Silicon conduction band at 400 K, strained two ways. The job is to pick the stress that buys 20 % more electron mobility. I had meant to use the straight-line estimates, but the two dashed lines err in different directions.

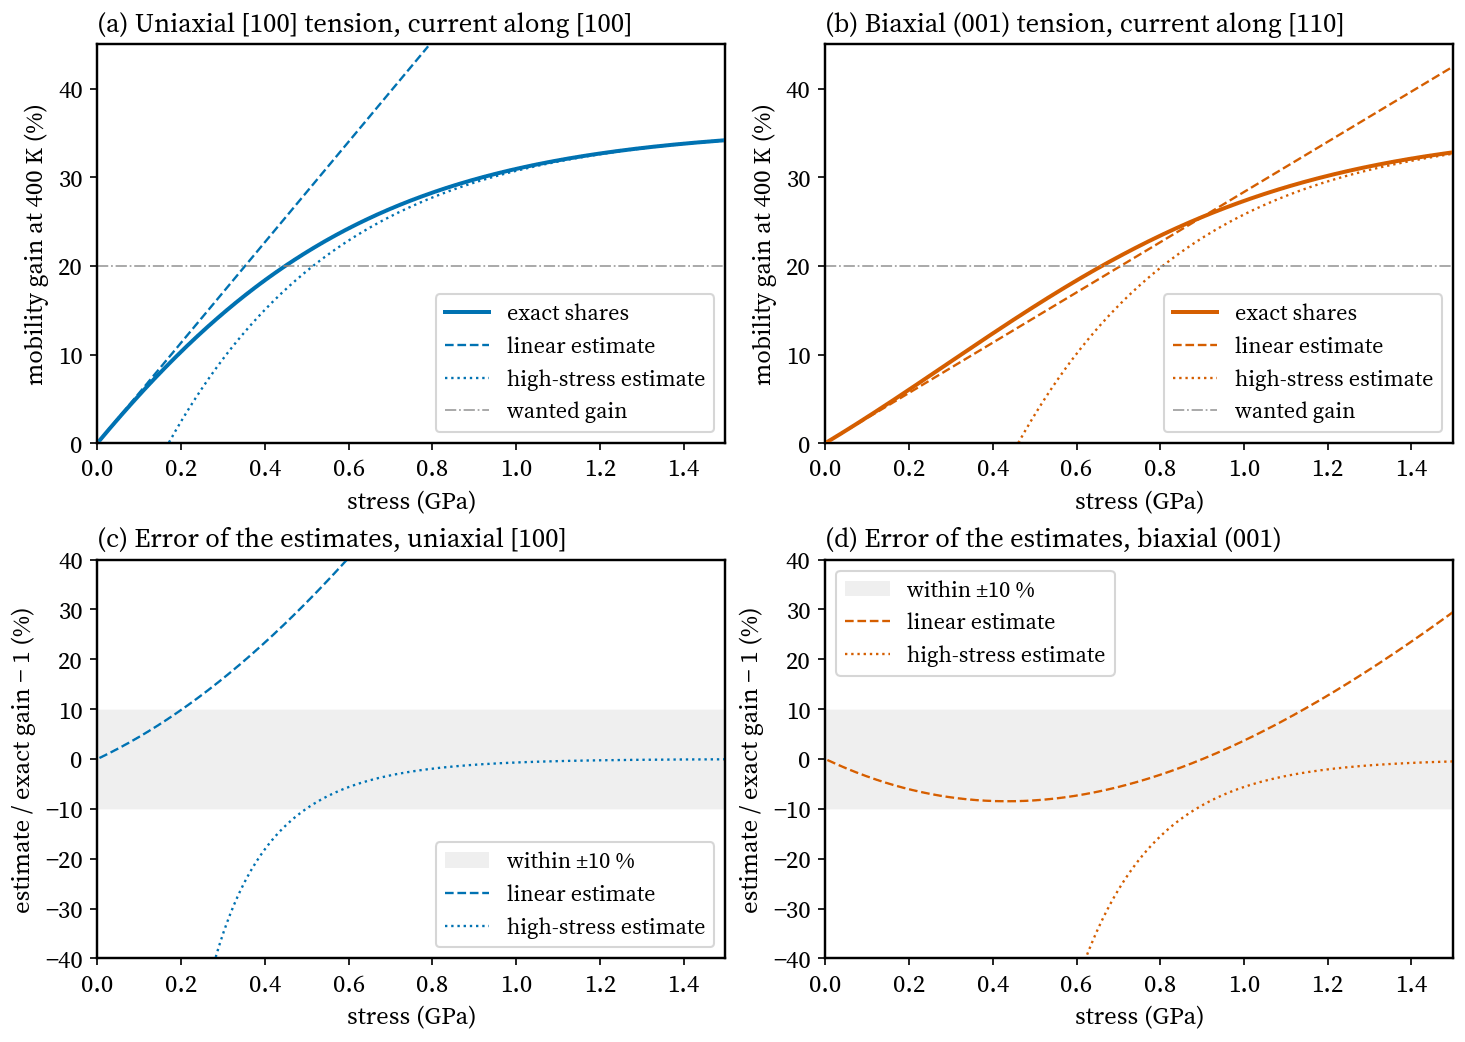

In (a) the solid curve drops below its dashed line from the start. In (b) it first climbs *above* it, and the two don't meet again until about 0.9 GPa. Same band, same temperature. Why would one response sag and the other speed up?

Idea: it depends on which way one valley pair's share of the electrons moves. There are three pairs, along x, y and z, each holding 1/3 at zero stress. Tension along [100] raises the x pair, which is heavy along the current, and drains it. Biaxial tension lowers the z pair, which is light in the plane, and fills it. Either way a single pair, with share $n$, trades electrons with two others that stay level with each other. With $s$ the splitting divided by $kT$, Boltzmann statistics give

$$\left|\frac{dn}{ds}\right| = n(1-n)$$

This is largest at $n = 1/2$. Draining from 1/3 moves away from that maximum, so the response slows at once. Filling from 1/3 has to pass through it, so the response speeds up first.

Quick test on (b). The rate is back to its starting value at $n = 2/3$, because $\tfrac23\cdot\tfrac13 = \tfrac13\cdot\tfrac23$. There the solid curve should run parallel to the dashed line, and the gap between them should be widest. For the filling pair $n = 1/(1+2e^{-s})$, so $n = 2/3$ needs $s = \ln 4 = 1.386$. The splitting grows by 2.385 $kT$ per GPa:

$$X = \frac{1.386}{2.385} \approx 0.58\ \text{GPa}$$

In (b) the early gap is indeed widest near 0.6 GPa. The explanation holds.

Now the setting. Find where each dashed line meets the grey 20 % line, then move vertically to the solid curve:

- **Uniaxial, current along [100]:** the dashed line says 0.35 GPa, but the solid curve gives only about 17 % there. Don't use the line; take the stress where the solid blue curve itself reaches grey.
- **Biaxial, current along [110]:** the same move lands slightly above 20 %. Here the straight line is a safe rule, at the cost of a little extra stress.

If both layouts are open to us, uniaxial wins at this target: compare where the two solid curves cross grey. It wins at 30 % too, needing about 0.9 GPa against 1.2 GPa. Neither layout can go past about 36 %, the ceiling reached when every electron presents its light mass to the current.

Margin note: only the transfer of electrons between valleys is counted, with masses and scattering time held fixed. In a real crystal both can change with strain, so treat the chosen stress as a starting value for the test device.

Run time: a run of the calculation behind this took 0.12 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
